# Mean dissolution time of a dopant cluster with recapture

**Model and conventions.** A cluster is a fixed core with $j$ bound dopant atoms, $0\le j\le N$. From size $j\ge 1$ it emits one atom at rate $e_j>0$ and goes to $j-1$. From size $1\le j<N$ it captures one atom at rate $c_j\ge 0$ and goes to $j+1$. At the largest size there is no capture, $c_N=0$. The rates are constant in time and the process is Markovian. Dissolution is complete at the first arrival at $j=0$, where the core vanishes. An empty product equals 1.

## Problem 1. One step down

Let $h_k$ be the mean time from size $k$ to the first arrival at size $k-1$. Show that $h_k$ is finite and find its recursion.

**Solution.** From any size, a run of emissions without an intervening capture reaches zero in at most $N$ jumps. Its probability is at least

$$p=\prod_{j=1}^{N}\frac{e_j}{e_j+c_j}>0 .$$

Divide the jumps into blocks of $N$. Each block ends in dissolution with probability at least $p$, whatever happened before, so the mean number of blocks is at most $1/p$. The mean wait before a jump is at most the largest of the numbers $1/(e_j+c_j)$. The mean dissolution time is therefore finite, and so is each $h_k$.

At size $k$ the mean wait is $1/(e_k+c_k)$. The next jump is a capture with probability $c_k/(e_k+c_k)$. After a capture the cluster must first return from $k+1$ to $k$, which takes $h_{k+1}$ on average, and then still make the passage from $k$ to $k-1$. Hence, for $k<N$,

$$h_k=\frac{1}{e_k+c_k}+\frac{c_k}{e_k+c_k}\,(h_{k+1}+h_k).$$

Multiply by $e_k+c_k$ and cancel $c_kh_k$, which is finite:

$$\boxed{h_k=\frac{1}{e_k}+\frac{c_k}{e_k}\,h_{k+1}},\qquad h_N=\frac1{e_N}.$$

## Problem 2. The double sum

Find the mean time $\tau_s$ from size $s$ to complete dissolution.

**Solution.** Insert the recursion into itself, starting at size $k$:

$$h_k=\frac1{e_k}+\frac{c_k}{e_k}\frac1{e_{k+1}}+\frac{c_k}{e_k}\frac{c_{k+1}}{e_{k+1}}\frac1{e_{k+2}}+\dots$$

The last term is the one that contains $1/e_N$. Thus

$$h_k=\sum_{j=k}^{N}\frac1{e_j}\prod_{i=k}^{j-1}\frac{c_i}{e_i}.$$

Sizes change by one atom at a time, so a cluster that starts at $s$ must reach $s-1$, then $s-2$, and so on down to 0. By the Markov property the mean duration of each passage is $h_k$, independent of the earlier path. The means add:

$$\boxed{\tau_s=\sum_{k=1}^{s}h_k=\sum_{k=1}^{s}\sum_{j=k}^{N}\frac1{e_j}\prod_{i=k}^{j-1}\frac{c_i}{e_i}}$$

The inner sum runs to $N$, not to $s$, because recapture can carry the cluster above its initial size. If all $c_i=0$, the terms with $j=k$ remain and $\tau_s=\sum_{k=1}^{s}1/e_k$.

For $N=3$ and $s=1$ the formula reads

$$\tau_1=\frac1{e_1}+\frac{c_1}{e_1e_2}+\frac{c_1c_2}{e_1e_2e_3}.$$

## Problem 3. Time spent at each size

Show that the term with index $j$ in $h_k$ is the mean time spent at size $j$ during the passage from $k$ to $k-1$. Deduce the mean total time $u_j$ at size $j$ for a cluster that starts at $s$.

**Solution.** Let $t_j$ be the mean time at size $j$ during this passage. The mean number of emissions from $j$ is $e_jt_j$, and the mean number of captures from $j$ is $c_jt_j$.

The passage ends with its single emission from $k$, so $e_kt_k=1$. For $j>k$, each step up from $j-1$ to $j$ is matched by one step back down, since the passage starts and ends below $j$. Therefore

$$e_jt_j=c_{j-1}t_{j-1},\qquad t_j=\frac1{e_k}\prod_{i=k}^{j-1}\frac{c_i}{e_{i+1}}=\frac1{e_j}\prod_{i=k}^{j-1}\frac{c_i}{e_i}.$$

The last form follows by shifting the index of the emission rates in the denominator. It is the required term. Passages with $k>j$ spend no time at $j$, so

$$\boxed{u_j=\sum_{k=1}^{\min(s,j)}\frac1{e_j}\prod_{i=k}^{j-1}\frac{c_i}{e_i}},\qquad \sum_{j=1}^{N}u_j=\tau_s .$$

In particular $u_1=1/e_1$ for every initial size and every set of capture rates.

## Problem 4. Equal rates

Let $e_j=e$ for all $j$ and $c_j=c$ for $j<N$. Write $\rho=c/e$ and evaluate $\tau_s$.

**Solution.** Each factor in the product is $\rho$. For $\rho\ne1$ the inner sum is geometric:

$$h_k=\frac1e\sum_{m=0}^{N-k}\rho^m=\frac{1-\rho^{\,N-k+1}}{e(1-\rho)}.$$

The sum over $k$ contains a second geometric series,

$$\sum_{k=1}^{s}\rho^{\,N-k+1}=\rho^{\,N-s+1}\,\frac{1-\rho^s}{1-\rho}.$$

Hence

$$\boxed{\tau_s=\frac1e\left[\frac{s}{1-\rho}-\frac{\rho^{\,N-s+1}(1-\rho^s)}{(1-\rho)^2}\right]}$$

For $\rho=1$ each passage has $h_k=(N-k+1)/e$, and the sum is

$$\tau_s=\frac{s(2N-s+1)}{2e}.$$

## Problem 5. Survival through an anneal of finite length

Let $S_s(t)$ be the probability that a cluster of initial size $s$ has not dissolved by time $t$. Let $b_s(t)$ be its mean number of bound atoms at that time, counted as zero after dissolution. Find both, and recover $\tau_s$ from $S_s$.

**Solution.** Condition on the first short interval $dt$. The cluster moves to $s-1$ with probability $e_s\,dt$, to $s+1$ with probability $c_s\,dt$, and otherwise stays, up to terms of higher order in $dt$. This gives

$$\frac{dS_s}{dt}=e_s(S_{s-1}-S_s)+c_s(S_{s+1}-S_s),\qquad S_0=0 .$$

Collect $S_1,\dots,S_N$ in a column $\mathbf S$. Define the matrix $A$ by

$$A_{s,s}=e_s+c_s,\qquad A_{s,s-1}=-e_s,\qquad A_{s,s+1}=-c_s,$$

for indices between 1 and $N$, with all other entries zero. Then $d\mathbf S/dt=-A\mathbf S$ with $\mathbf S(0)=\mathbf 1$, the column of ones. The same argument applies to $b_s$, with initial values $b_s(0)=s$. Therefore

$$\boxed{\mathbf S(t)=e^{-At}\,\mathbf 1,\qquad \mathbf b(t)=e^{-At}\,(1,2,\dots,N)^{\mathsf T}}$$

The mean of a non-negative random time is the integral of its survival probability. Integrate the differential equation from zero to infinity. Since the mean dissolution time is finite, $\mathbf S(\infty)=0$, and

$$A\int_0^\infty\mathbf S\,dt=\mathbf S(0)-\mathbf S(\infty)=\mathbf 1,\qquad\text{so}\qquad A\boldsymbol\tau=\mathbf 1 .$$

Row $s$ of this system is $e_s(\tau_s-\tau_{s-1})-c_s(\tau_{s+1}-\tau_s)=1$, with $\tau_0=0$. With $h_s=\tau_s-\tau_{s-1}$ it becomes $e_sh_s-c_sh_{s+1}=1$, the recursion of Problem 1.

## Problem 6. Rates for phosphorus clusters

Model a phosphorus cluster in silicon as a core that captures free phosphorus at a sphere of radius $a$. The free atoms have diffusivity $D$ and a fixed concentration $C$ far from the core. Their capture is in the steady diffusion limit, with the same radius for all sizes below $N$. Find the capture and emission rates, and write $\tau_s$ as a function of $C$.

**Solution.** The steady, spherically symmetric concentration that vanishes at $r=a$ and tends to $C$ is $C(1-a/r)$. The inward flow through a sphere of radius $r$ is

$$4\pi r^2D\,\frac{d}{dr}\left[C\left(1-\frac ar\right)\right]=4\pi DaC .$$

The capture rate is therefore $c=4\pi DaC$.

For emission, consider an equilibrium in which bare cores persist and capture at this same rate. Let $C_s$ be the density of lattice sites and $E_j$ the binding free energy of the $j$th atom, positive when binding is favourable. For dilute free atoms the equilibrium populations obey

$$\frac{p_j}{p_{j-1}}=\frac{C}{C_s}\,e^{E_j/k_BT}=\frac{C}{K_j},\qquad K_j=C_s\,e^{-E_j/k_BT}.$$

Detailed balance requires $p_{j-1}c=p_je_j$, hence

$$\boxed{c=4\pi DaC,\qquad e_j=4\pi DaK_j}$$

The emission rates do not contain $C$. We assume that the same emission rates hold when emptied cores vanish. Each ratio is $c/e_i=C/K_i$, and the double sum becomes

$$\boxed{\tau_s=\frac1{4\pi Da}\sum_{k=1}^{s}\sum_{j=k}^{N}\frac{C^{\,j-k}}{K_kK_{k+1}\cdots K_j}}$$

At fixed $K_j$ and $C$, the mean time is inversely proportional to $D$. As a function of $C$ it is a polynomial with positive coefficients.

## Problem 7. Phosphorus clusters in a millisecond anneal

A silicon layer is held at 1200 °C for $t_a=$ 1 ms, with a rectangular temperature pulse. All clusters start full, with $s=N=4$. The model parameters are assumed:

- diffusivity $D=$ 3 × 10⁻¹¹ cm²/s
- capture radius $a=$ 0.5 nm
- free phosphorus concentration $C=$ 10²⁰ cm⁻³
- site density $C_s=$ 5 × 10²² cm⁻³
- assumed binding free energies $E_1$ to $E_4$: 0.80, 0.75, 0.70 and 0.65 eV

Find (a) the mean dissolution time, (b) the state of the clusters at the end of the pulse, and (c) the free concentration at which recapture doubles the mean dissolution time.

**Solution.** (a) Since 0 °C is 273.15 K, the absolute temperature is 1473 K and $k_BT=$ 0.127 eV. The capture rate is $c=$ 1880 s⁻¹. The recursion is evaluated from size 4 downwards, and the times $u_j$ follow from Problem 3.

| $j$ | $E_j$ (eV) | $K_j$ (cm⁻³) | $e_j$ (s⁻¹) | $h_j$ (ms) | $u_j$ (ms) |
|---|---|---|---|---|---|
| 1 | 0.80 | 9.16 × 10¹⁹ | 1730 | 1.29 | 0.579 |
| 2 | 0.75 | 1.36 × 10²⁰ | 2560 | 0.649 | 0.816 |
| 3 | 0.70 | 2.01 × 10²⁰ | 3800 | 0.351 | 0.669 |
| 4 | 0.65 | 2.99 × 10²⁰ | 5630 | 0.178 | 0.401 |

The sum of either time column is the mean dissolution time:

**$\tau_4=$ 2.47 ms.**

Without recapture the sum of the four $1/e_j$ gives 1.41 ms. Recapture lengthens the mean time by a factor of 1.75. Both times exceed the pulse length $t_a$. The mean time refers to a hold that continues until dissolution, so the state at $t_a$ needs the survival probability of Problem 5.

(b) The matrix exponential at $t=t_a$ gives $S_4(t_a)=$ 0.797. Thus 79.7 % of the clusters still hold at least one phosphorus atom at the end of the pulse. The mean number of bound atoms per initial cluster is $b_4(t_a)=$ 1.78. The net fraction of the initially bound phosphorus that has been released is

$$1-\frac{b_4(t_a)}{4},$$

which equals 55.6 %. Incomplete dissolution and partial release are thus separate measures: the first counts cores, the second counts atoms.

The remaining fraction is plotted against the time $t$ at 1200 °C, for the clusters as $S_4(t)$ and for their bound atoms as $b_4(t)/4$, with the free concentration held at $C=$ 10²⁰ cm⁻³. The bound fraction falls from the start, whereas the surviving fraction at first stays close to one, because a full cluster must lose all its atoms before it dissolves. At the end of the pulse the two curves are well apart, and both still have a long tail ahead of them.

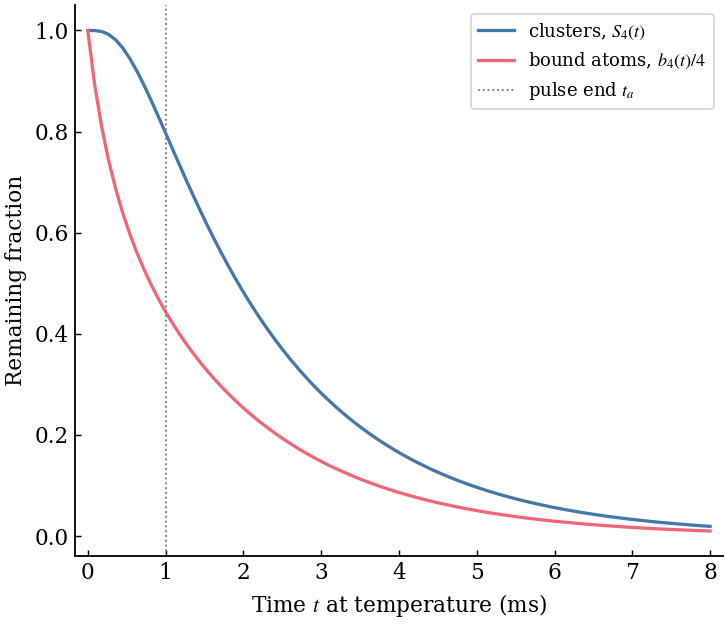

(c) Let $r_i=C/K_i$ at the given concentration, and let the free concentration be changed to $xC$. For $s=N=4$, the result of Problem 6 gives

$$4\pi DaC\,\tau_4(x)=L_0+L_1x+L_2x^2+L_3x^3,$$

with

$$L_0=r_1+r_2+r_3+r_4,\qquad L_1=r_1r_2+r_2r_3+r_3r_4,$$

$$L_2=r_1r_2r_3+r_2r_3r_4,\qquad L_3=r_1r_2r_3r_4 .$$

On the left, $C$ is the original concentration. The value without recapture corresponds to $x=0$. Doubling it requires

$$L_1x+L_2x^2+L_3x^3=L_0 .$$

The left side rises from zero without bound for $x>0$, so there is one positive root, $x=$ 1.22. The corresponding free concentration is

**$xC=$ 1.22 × 10²⁰ cm⁻³.**

It lies above the assumed concentration. The condition contains neither $D$ nor $a$: in this model the doubling concentration is fixed by the four values $K_j$, while $D$ and $a$ set the time scale. These numerical results belong to the model with its assumed parameters.